\section*{Problem}

A metal film in a device stack is modelled as one fcc solid solution of Cu (1), Ni (2) and Fe (3). Derive the spinodal of the ternary regular solution, the conditions at a plait point, and the condition for a closed island of instability. Then locate a plait point of the film at a given temperature.

\textbf{Premises and conventions.}
\begin{itemize}
\item Temperature $T$ and pressure are fixed. The mole fractions obey $x_1+x_2+x_3=1$, and $x_1,x_2$ are the independent variables.
\item Atoms mix at random on one lattice. The interaction parameters $W_{ij}=W_{ji}$ are independent of composition. Elastic, interfacial and magnetic terms are left out of the model.
\item Terms linear in the $x_i$ do not affect curvature or common tangent planes, so they are dropped. The molar Gibbs energy is then
\end{itemize}
\begin{equation}
G=RT\sum_{i=1}^{3}x_i\ln x_i+W_{12}x_1x_2+W_{13}x_1x_3+W_{23}x_2x_3 .
\label{G}
\end{equation}
Subscripts on $G$ denote derivatives with respect to $x_1$ and $x_2$, and $H$ is the matrix of the $G_{ij}$. Two phases coexist when one plane touches $G$ at both compositions and lies nowhere above $G$.

\section*{Solution}

\subsection*{(a) Spinodal [5 marks]}

Since $\partial x_3/\partial x_1=\partial x_3/\partial x_2=-1$, differentiating (\ref{G}) twice gives
\begin{equation}
\begin{aligned}
G_{11}&=RT\left(\frac1{x_1}+\frac1{x_3}\right)-2W_{13},\\
G_{22}&=RT\left(\frac1{x_2}+\frac1{x_3}\right)-2W_{23},\\
G_{12}&=\frac{RT}{x_3}+W_{12}-W_{13}-W_{23}.
\end{aligned}
\label{H}
\end{equation}
A homogeneous solution is stable against small fluctuations if $H$ is positive definite. The spinodal bounds that region. There the smaller eigenvalue of $H$ vanishes, so $G_{11}G_{22}-G_{12}^2=0$.

Collect the determinant in powers of $RT$. The quadratic term is
\begin{equation}
(RT)^2\left(\frac1{x_1x_2}+\frac1{x_1x_3}+\frac1{x_2x_3}\right)=\frac{(RT)^2}{x_1x_2x_3},
\end{equation}
because the fractions sum to one. In the linear term, the contributions of $W_{13}$ and $W_{23}$ to the coefficient of $1/x_3$ cancel, which leaves
\begin{equation}
-2RT\left(\frac{W_{23}}{x_1}+\frac{W_{13}}{x_2}+\frac{W_{12}}{x_3}\right).
\end{equation}
The constant term is
\begin{equation}
\begin{aligned}
L&=4W_{13}W_{23}-(W_{12}-W_{13}-W_{23})^2\\
&=2(W_{12}W_{13}+W_{12}W_{23}+W_{13}W_{23})-W_{12}^2-W_{13}^2-W_{23}^2 .
\end{aligned}
\label{L}
\end{equation}
Hence $\det H=D/(x_1x_2x_3)$, and the spinodal obeys
\begin{equation}
D\equiv(RT)^2-2RT(W_{12}x_1x_2+W_{13}x_1x_3+W_{23}x_2x_3)+Lx_1x_2x_3=0 .
\label{D}
\end{equation}

\subsection*{(b) Conditions at a plait point [6 marks]}

A plait point is an interior composition at which the two ends of a tie line merge. Let coexisting phases lie at $m\pm\Delta/2$, with $m$ tending to the plait point and $\Delta\to0$. Let $v$ be a limiting direction of $\Delta/|\Delta|$.

\emph{Second-order condition.} The common plane has one slope vector, so $\nabla G$ is equal at both ends:
\begin{equation}
0=\int_{-1/2}^{1/2}H(m+s\Delta)\,\Delta\,ds .
\end{equation}
Dividing by $|\Delta|$ and taking the limit gives $Hv=0$. The limiting tie line is therefore a null vector of $H$, and $\det H=0$.

\emph{Third-order condition.} Put $\varphi(s)=G(m+s\Delta)$. The common plane requires
\begin{equation}
\varphi'(\tfrac12)=\varphi'(-\tfrac12)=\varphi(\tfrac12)-\varphi(-\tfrac12).
\label{plane}
\end{equation}
Two integrations by parts give, for any smooth $\varphi$,
\begin{equation}
\varphi(\tfrac12)-\varphi(-\tfrac12)=\frac{\varphi'(\tfrac12)+\varphi'(-\tfrac12)}2-\frac12\int_{-1/2}^{1/2}\left(\frac14-s^2\right)\varphi'''(s)\,ds .
\label{trap}
\end{equation}
By (\ref{plane}) the last integral vanishes. Its weight is positive inside the interval, so $\varphi'''$ is zero somewhere on the chord. Dividing by $|\Delta|^3$ and taking the limit shows that the third derivative of $G$ along $v$ vanishes at the plait point.

The interaction terms are quadratic and have no third derivative. With $\delta_1=v_1$, $\delta_2=v_2$ and $\delta_3=-v_1-v_2$, the mixing entropy gives
\begin{equation}
G_{vvv}=-RT\left(\frac{\delta_1^3}{x_1^2}+\frac{\delta_2^3}{x_2^2}+\frac{\delta_3^3}{x_3^2}\right)=0 .
\label{plait}
\end{equation}
If $G_{11}\neq0$, the null vector may be scaled to
\begin{equation}
v=(-G_{12},\,G_{11}).
\label{v}
\end{equation}
The first row of $Hv$ vanishes identically, and the second equals $\det H=0$. If $G_{11}=0$ but $H\ne0$, then $\det H=0$ forces $G_{12}=0$ and $G_{22}\neq0$, and the roles of $x_1$ and $x_2$ are exchanged. Equations (\ref{D}), (\ref{plait}) and (\ref{v}) are two conditions on the two unknown fractions.

\subsection*{(c) Tangency to the spinodal [3 marks]}

On the spinodal $G_{12}^2=G_{11}G_{22}$. The products of the components of (\ref{v}) are therefore
\begin{equation}
v_1^2=G_{11}G_{22},\qquad v_1v_2=-G_{11}G_{12},\qquad v_2^2=G_{11}^2 .
\end{equation}
Write $\partial_v=v_1\partial_1+v_2\partial_2$ with $v$ held fixed. Then
\begin{equation}
\begin{aligned}
G_{vvv}&=v_1^2\,\partial_vG_{11}+2v_1v_2\,\partial_vG_{12}+v_2^2\,\partial_vG_{22}\\
&=G_{11}\,\partial_v(\det H)=\frac{G_{11}}{x_1x_2x_3}\,\partial_vD .
\end{aligned}
\label{tan}
\end{equation}
The last step uses $D=0$, which removes the derivative of the prefactor. At a plait point $G_{vvv}=0$, so $\partial_vD=0$. Where $\nabla D\neq0$, the limiting tie line is thus tangent to the spinodal.

\subsection*{(d) Closed islands [6 marks]}

An island is an unstable region inside the triangle at a temperature where all three binary edges are stable. For a composition change $\delta$ with $\delta_1+\delta_2+\delta_3=0$, the second variation of $G$ is
\begin{equation}
q=RT\sum_i\frac{\delta_i^2}{x_i}+2(W_{12}\delta_1\delta_2+W_{13}\delta_1\delta_3+W_{23}\delta_2\delta_3).
\end{equation}
By the Cauchy--Schwarz inequality,
\begin{equation}
\sum_i\frac{\delta_i^2}{x_i}\ge\Big(\sum_i|\delta_i|\Big)^2,
\end{equation}
with equality at $x_i=|\delta_i|/\sum_j|\delta_j|$. Since the $\delta_i$ sum to zero, one component balances the other two. Label it 1 and scale $\delta=(1,-t,-(1-t))$ with $0\le t\le1$. The smallest $q$ over all compositions is then
\begin{equation}
q_{\min}=2\left[2RT-m(t)\right],\qquad m(t)=W_{12}t+W_{13}(1-t)-W_{23}t(1-t).
\end{equation}
Some composition is unstable if $2RT<m(t)$ for some $t$ and some labelling.

The end values of $m$ are $W_{13}$ and $W_{12}$. On a binary edge $x_ix_j\le1/4$, so that edge is stable for $2RT>W_{ij}$. An island therefore needs $m$ to exceed its end values at an interior maximum. Since $m''=2W_{23}$, this requires
\begin{equation}
W_{23}<0,\qquad |W_{12}-W_{13}|<|W_{23}| .
\label{cond}
\end{equation}
Setting $m'=0$ and substituting back gives
\begin{equation}
t^*=\frac12\left(1-\frac{W_{12}-W_{13}}{W_{23}}\right),\qquad m(t^*)=\frac{L}{4W_{23}} .
\label{top}
\end{equation}
With (\ref{cond}) satisfied, the island exists for
\begin{equation}
\max(W_{12},W_{13},0)<2RT<\frac{L}{4W_{23}} .
\label{island}
\end{equation}
In this range $D>0$ on all edges, so the unstable region stays clear of them and its boundary is closed. The upper limit is positive, and $W_{23}<0$, so an island requires $L<0$.

Negative $L$ alone is not sufficient. For $W_{13}=W_{23}=0$ and $W_{12}>0$, $L=-W_{12}^2<0$, but no parameter is negative and (\ref{cond}) fails for every labelling.

\subsection*{(e) Numerical illustration: fcc Cu--Ni--Fe film [8 marks]}

The temperature is 1300 K. The assumed model parameters are $W_{12}=10$, $W_{13}=32$ and $W_{23}=-6$ kJ/mol, so the results below belong to this model. With $w_{ij}=W_{ij}/(RT)$ and $\lambda=L/(RT)^2$,
\begin{equation}
w_{12}=0.925,\quad w_{13}=2.96,\quad w_{23}=-0.555,\quad \lambda=-8.76.
\end{equation}

\emph{Type of gap.} Here $L<0$, but $|W_{12}-W_{13}|>|W_{23}|$, and $W_{23}$ is the one negative parameter. By (\ref{cond}) the model has no island at any temperature. Because $2RT<W_{13}$ while $2RT>W_{12}$ and $2RT>W_{23}$, the Cu--Fe edge alone has an unstable interval. Setting $x_2=0$ in (\ref{D}) puts its ends at $x_1=0.215$ and $x_1=0.785$.

\emph{Solving for the plait point.} At fixed $x_2$, equation (\ref{D}) divided by $(RT)^2$ is the quadratic $\alpha x_1^2+\beta x_1+\gamma=0$ with
\begin{equation}
\begin{aligned}
\alpha&=2w_{13}-\lambda x_2,\\
\beta&=\lambda x_2(1-x_2)-2\left[w_{13}(1-x_2)+(w_{12}-w_{23})x_2\right],\\
\gamma&=1-2w_{23}x_2(1-x_2).
\end{aligned}
\end{equation}
Take the Cu-rich branch $x_1=(-\beta+\sqrt{\beta^2-4\alpha\gamma})/(2\alpha)$, insert it with (\ref{v}) into (\ref{plait}), and solve for $x_2$. The root is
\begin{equation}
x_1^*=0.418,\qquad x_2^*=0.375,\qquad x_3^*=0.207.
\label{res}
\end{equation}

\emph{Is the root a plait point?} Conditions (\ref{D}) and (\ref{plait}) are necessary, so stability must be checked. Let $d(x)$ be the height of $G/(RT)$ above its tangent plane at $x^*$. Since $w_{23}<0$, $G_{22}>0$, and $d$ is convex in $x_2$ at fixed $x_1$. Let $\eta(x_1)$ be its minimum over $x_2$. Differentiating along the line of minima gives
\begin{equation}
\eta''=\frac1{RT}\left(G_{11}-\frac{G_{12}^2}{G_{22}}\right)=\frac{D}{RT\,x_1x_2x_3\,G_{22}} .
\label{eta}
\end{equation}
At $x_1^*$ both $\eta$ and $\eta'$ vanish. If $D>0$ elsewhere on this line, $\eta$ is strictly convex, and $d>0$ at every other composition.

To trace the line, put $x_2=rS$, $x_3=(1-r)S$ and $x_1=1-S$. The condition that $\partial G/\partial x_2$ equals its value $RT\,p$ at $x^*$ is linear in $S$:
\begin{equation}
\begin{aligned}
S(r)&=\frac{p-\ln[r/(1-r)]-(w_{12}-w_{13})}{w_{23}(1-2r)-(w_{12}-w_{13})},\\
p&=\ln\frac{x_2^*}{x_3^*}+(w_{12}-w_{13})x_1^*+w_{23}(x_3^*-x_2^*).
\end{aligned}
\end{equation}
The line runs from $r=0.469$ at $S=1$ to $r=0.867$ at $S=0$. At 199 equally spaced interior values of $r$, $D$ is nowhere negative, and its minimum along the line falls at $x^*$. To the resolution of this scan, the tangent plane at $x^*$ touches $G$ at $x^*$ alone.

At $x^*$, $\partial D/\partial x_2>0$, so unstable compositions with $D<0$ lie arbitrarily close to it. Each of them splits into phases on a common supporting plane. As the composition approaches $x^*$, these planes approach the tangent plane at $x^*$, and all their contact points approach its single contact point. Tie lines therefore shrink to $x^*$, which is a plait point.

\emph{Limiting tie line.} From (\ref{v}),
\begin{equation}
\delta_{\mathrm{Cu}}:\delta_{\mathrm{Ni}}:\delta_{\mathrm{Fe}}=1:(-0.389):(-0.611).
\end{equation}
Close to the plait point, the phase richer in Cu is thus poorer in both Ni and Fe. The slope of the spinodal at $x^*$, found by differentiating the Cu-rich branch, agrees with this direction, as (\ref{tan}) requires.

Where on the spinodal does the plait point lie, and how does the limiting tie line meet the curve there? The plot shows the spinodal of the model film at 1300 K, with the assumed $W_{ij}$ held fixed, and the straight line through $x^*$ along $v$. The line touches the spinodal at $x^*$, which lies on the Cu-rich side of the point where the spinodal reaches its largest Ni fraction.

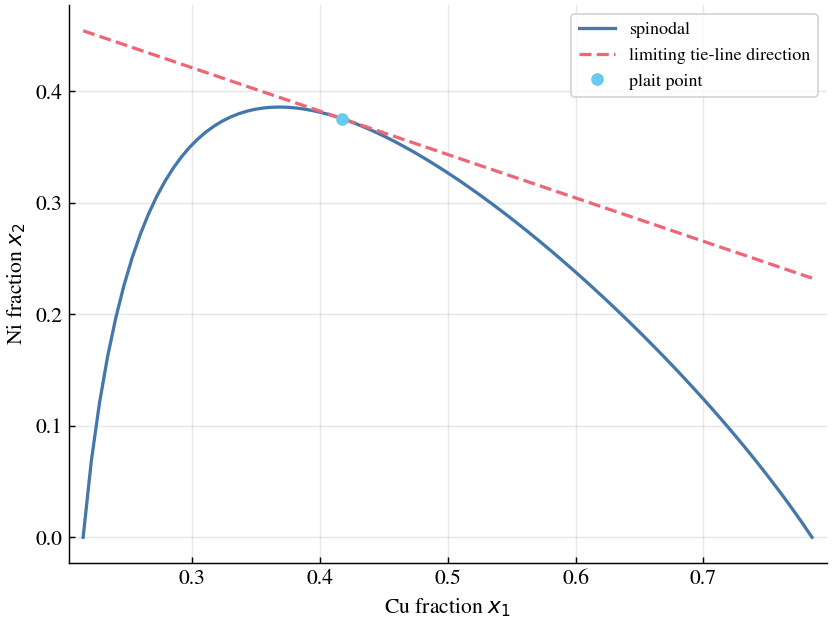

\textbf{Answer.} At 1300 K the model film has a plait point at 41.8 at.\% Cu, 37.5 at.\% Ni and 20.7 at.\% Fe.